\section*{Appendix: A wrong binding correction to recoil-interaction molecular dynamics, and its repair}

The attempt below is wrong. It applies the response of a harmonic oscillator to a prescribed force pulse to a collision in which the displacements change the force and the atom is torn from its site.

\subsection*{Model and conventions}

Recoil-interaction molecular dynamics keeps the forces between the ion and the lattice atoms and omits those among the lattice atoms, so a struck atom responds as a free particle. The binding correction is the change produced by restoring the atom's tie to its site. We treat one ion and one atom classically, without electronic energy loss.

A Ga$^+$ ion of mass $m$ = 69.72 amu and energy $E$ = 1 keV, hence of speed $v$ = 52.6 km/s, passes an As atom of mass $M$ = 74.92 amu at impact parameter $b$. The atom starts at rest at the bottom of an isotropic well $W(u)\ge 0$ of curvature $M\omega^2$, where $u$ is its displacement and $W(0)=0$. We assume $\omega=2\pi c\tilde\nu$, with $c$ the speed of light and $\tilde\nu$ = 271 cm$^{-1}$ the transverse optical wavenumber of GaAs (compiled value, Han 2011), so that $\omega$ = 51.0 ps$^{-1}$. At separation $r$ the pair potential is taken as
\begin{equation}
V(r)=A\,e^{-r/a},
\end{equation}
with the assumed parameters $A$ = 10 keV and $a$ = 0.25 \AA. All numerical results belong to this model. We write $\beta=b/a$, $\mu=mM/(m+M)$ and $E_r=\mu v^2/2$. Fourier integrals are $\tilde F(\omega)=\int_{-\infty}^{\infty}F(t)\,e^{-i\omega t}\,dt$.

\subsection*{The wrong attempt}

Each Cartesian component of the displacement is taken to obey
\begin{equation}
M\ddot u+M\omega^2u=F(t),
\label{eq:osc}
\end{equation}
with $F(t)$ prescribed. The combination $z=M(\dot u+i\omega u)$ satisfies $\dot z=i\omega z+F$ and starts from zero, so $z=e^{i\omega t}\tilde F(\omega)$ after the pulse. The kinetic plus potential energy left in this component is
\begin{equation}
\frac{|z|^2}{2M}=\frac{|\tilde F(\omega)|^2}{2M}.
\label{eq:fourier}
\end{equation}
An unbound atom corresponds to $\omega=0$. For a positive pulse, $F(t)/\tilde F(0)$ is a probability density in time. If it has variance $t_2$ and a finite fourth moment, two independent times drawn from it have $\langle(t-t')^2\rangle=2t_2$, and
\begin{equation}
\frac{|\tilde F(\omega)|^2}{\tilde F(0)^2}=\langle\cos\omega(t-t')\rangle=1-\omega^2t_2+O(\omega^4).
\label{eq:ratio}
\end{equation}

The force is evaluated with the atom at the origin and the ion at $(vt,-b)$:
\begin{equation}
(F_x,F_y)=\frac{A}{a}\,e^{-r/a}\,\frac{(-vt,\,b)}{r},\qquad r=\sqrt{b^2+v^2t^2}.
\label{eq:pulse}
\end{equation}
With $\epsilon=\omega a/v$, $s=\sqrt{1+\epsilon^2}$ and the modified Bessel functions $K_0$ and $K_1$, its Fourier integrals are
\begin{equation}
\tilde F_y=\frac{2A\beta}{v}K_0(\beta s),\qquad
\tilde F_x=i\,\frac{2A\beta}{v}\,\frac{\epsilon}{s}K_1(\beta s).
\end{equation}
Summing Eq.~\eqref{eq:fourier} over both components gives the energy $E_h$ of the harmonically bound atom and its unbound limit $T_0$:
\begin{equation}
E_h=\frac{2A^2\beta^2}{Mv^2}\left[K_0^2(\beta s)+\frac{\epsilon^2}{s^2}K_1^2(\beta s)\right],\qquad
T_0=\frac{2A^2\beta^2}{Mv^2}K_0^2(\beta).
\label{eq:Eh}
\end{equation}
The transverse pulse is positive, with $t_2=ab\kappa/v^2$, where $\kappa=K_1(\beta)/K_0(\beta)$. The longitudinal pulse changes sign and adds a term of the same order in $\omega$, so the fractional binding correction is
\begin{equation}
\delta\equiv1-\frac{E_h}{T_0}=\omega^2t_2-\epsilon^2\kappa^2+O(\omega^4).
\label{eq:delta}
\end{equation}

At $b$ = 0.5 \AA\ one finds $\omega^2t_2$ = 0.145\%. The attempt takes this small value as licence to identify the ion's energy loss $\Delta E$ with the oscillator energy:
\begin{equation}
\Delta E=E_h\qquad\text{(wrong at this impact parameter).}
\label{eq:wrong}
\end{equation}
Its wrong answer is that the As atom stays bound and vibrates with 4.83 keV, binding having lowered the transfer by 2.7 eV.

\subsection*{The symptom}

The total energy is $E$, and neither $V$ nor $W$ is negative, so the atom cannot receive more than $E$. The attempt gives it 4.83 times that amount. It also assigns the atom a transverse amplitude $|\tilde F_y|/(M\omega)$ of 21.8 \AA.

The pulse contradicts the path from which it was computed as well. Acting on two free particles, $F_y$ and its reaction widen their transverse separation, by the time $t=0$, by
\begin{equation}
\Delta b=\frac1\mu\int_{-\infty}^{0}(-t)F_y\,dt=\frac{bV(b)}{\mu v^2},
\qquad
\eta\equiv\frac{\Delta b}{a}=\frac{\beta V(b)}{2E_r}.
\label{eq:eta}
\end{equation}
Here $\eta$ = 2.61, while the force falls by a factor $e$ for each added distance $a$.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:wrong}. Equations~\eqref{eq:fourier} to \eqref{eq:delta} hold for the driven oscillator of Eq.~\eqref{eq:osc}, but the collision, with the ion at $\mathbf R$ and $r=|\mathbf u-\mathbf R|$, obeys
\begin{equation}
M\ddot{\mathbf u}=-\nabla_{\mathbf u}W-\nabla_{\mathbf u}V(r),\qquad
m\ddot{\mathbf R}=-\nabla_{\mathbf R}V(r).
\label{eq:full}
\end{equation}
Reducing these to Eqs.~\eqref{eq:osc} and \eqref{eq:pulse} takes two premises: the displacements leave the force unchanged, and the atom stays in the parabolic part of the well. A small $\omega^2t_2$ secures neither. As $\omega\to0$ it vanishes, while $\eta$ stays fixed and the amplitude grows without bound.

\subsection*{The mended derivation}

A bond that can break needs a well of finite depth. We take
\begin{equation}
W(u)=U\left(1-e^{-u^2/\ell^2}\right),\qquad \ell^2=\frac{2U}{M\omega^2},
\end{equation}
with an assumed depth $U$ = 10 eV. This keeps the curvature $M\omega^2$ and gives $\ell$ = 0.994 \AA. The well is parabolic for $u^2\ll\ell^2$, and the harmonic vibration has $u^2/\ell^2\le E_h/U$. The two premises therefore require
\begin{equation}
\eta\ll1,\qquad E_h\ll U.
\label{eq:cond}
\end{equation}
Both fail at $b$ = 0.5 \AA, where $E_h/U$ = 483.

For this collision we first solve Eq.~\eqref{eq:full} without $W$, letting both particles move. Conservation of energy and angular momentum gives the radial speed $v\sqrt{g(r)}$ and the centre-of-mass deflection $\theta$:
\begin{equation}
g(r)=1-\frac{b^2}{r^2}-\frac{V(r)}{E_r},\qquad
\theta=\pi-2b\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{g(r)}},
\end{equation}
where $g(r_0)=0$. The atom acquires the momentum $p=2\mu v\sin(\theta/2)$ and the energy
\begin{equation}
T=\frac{p^2}{2M}=\frac{4mM}{(m+M)^2}\,E\sin^2\frac{\theta}{2}.
\label{eq:T}
\end{equation}
Since $4mM\le(m+M)^2$, this transfer cannot exceed $E$. Quadrature gives $r_0$ = 0.847 \AA, $\theta$ = 85.3 degrees and $T$ = 458 eV.

The restoring force peaks at $u=\ell/\sqrt2$, with the value $f=\sqrt{M\omega^2U/e}$ = 8.63 eV/\AA. On the free trajectory the pair force exceeds $e^{-3}$ of its peak for a time
\begin{equation}
\tau=\frac{2}{v}\int_{r_0}^{r_0+3a}\frac{dr}{\sqrt{g(r)}},
\end{equation}
which is 4.42 fs. In that time the well can deliver an impulse of at most $f\tau$, or 1.4\% of $p$. We adopt the premise that the well does not act back on the ion, so that $\Delta E=T$.

Because $T$ is 46 times the well depth, the atom escapes. Energy conservation then fixes its kinetic energy outside the well:
\begin{equation}
E_{\mathrm{out}}=\Delta E-U=T-U,
\label{eq:out}
\end{equation}
which is 448 eV. Binding enters this collision as the escape cost $U$, here 2.2\% of $T$.

\subsection*{Size of the error}

At $b$ = 0.5 \AA\ the attempt overstates the ion's energy loss by a factor of 10.5, or by 4.37 keV. It also predicts a bound atom where the mended calculation gives a free recoil of 448 eV.

How far out in impact parameter does the error reach? The plot shows the attempt's $E_h$ and the free-collision transfer $T$ against $b$, at fixed $E$ = 1 keV, $A$ = 10 keV and $a$ = 0.25 \AA. For $b$ below about 0.75 \AA\ the plotted $E_h$ exceeds the ion's whole energy, which $T$ never does, and the two curves merge only at large $b$, where both have fallen well below the depth $U$.

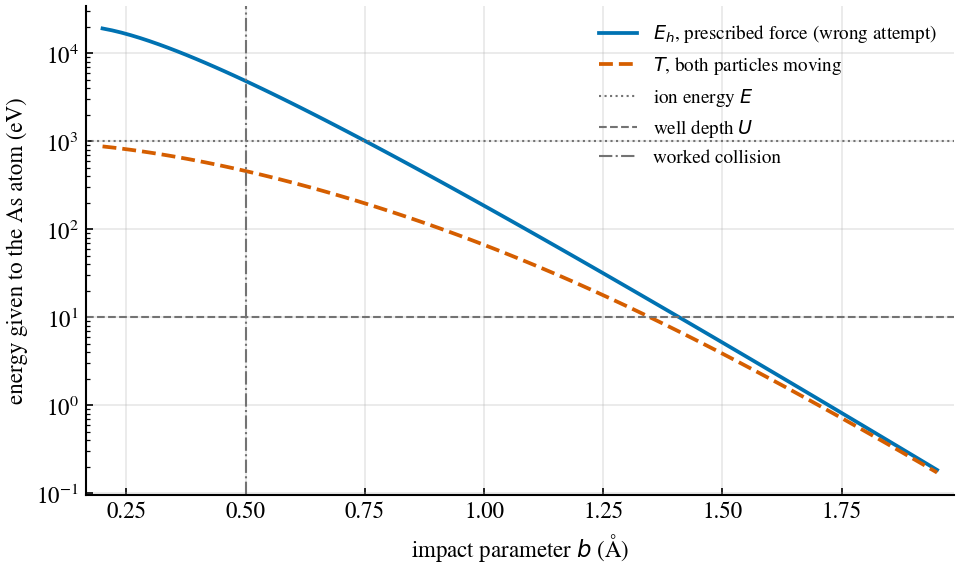

The table separates the binding correction $\delta$, computed from Eq.~\eqref{eq:Eh}, from the error $T_0/T-1$ made by prescribing the force on an unbound atom.

\begin{center}
\begin{tabular}{cccccc}
\hline
$b$ (\AA) & $\eta$ & $E_h$ & $T$ & $\delta$ (\%) & $T_0/T-1$ (\%)\\
\hline
0.5 & 2.61 & 4.83 keV & 458 eV & 0.056 & 954\\
1 & 0.707 & 185 eV & 66.5 eV & 0.19 & 179\\
2 & 0.0259 & 0.127 eV & 0.120 eV & 0.43 & 6.3\\
3 & 0.00071 & 0.0645 meV & 0.0648 meV & 0.67 & 0.18\\
\hline
\end{tabular}
\end{center}

The conditions \eqref{eq:cond} are met in the last two rows. At $b$ = 2 \AA\ the error from prescribing the force is nevertheless larger than the binding correction. At $b$ = 3 \AA\ the order is reversed, and the fixed-pulse result gives the larger of the two effects: the transverse term $\omega^2t_2$ is 0.73\%, and with the longitudinal term included, binding lowers the transfer by 0.67\%.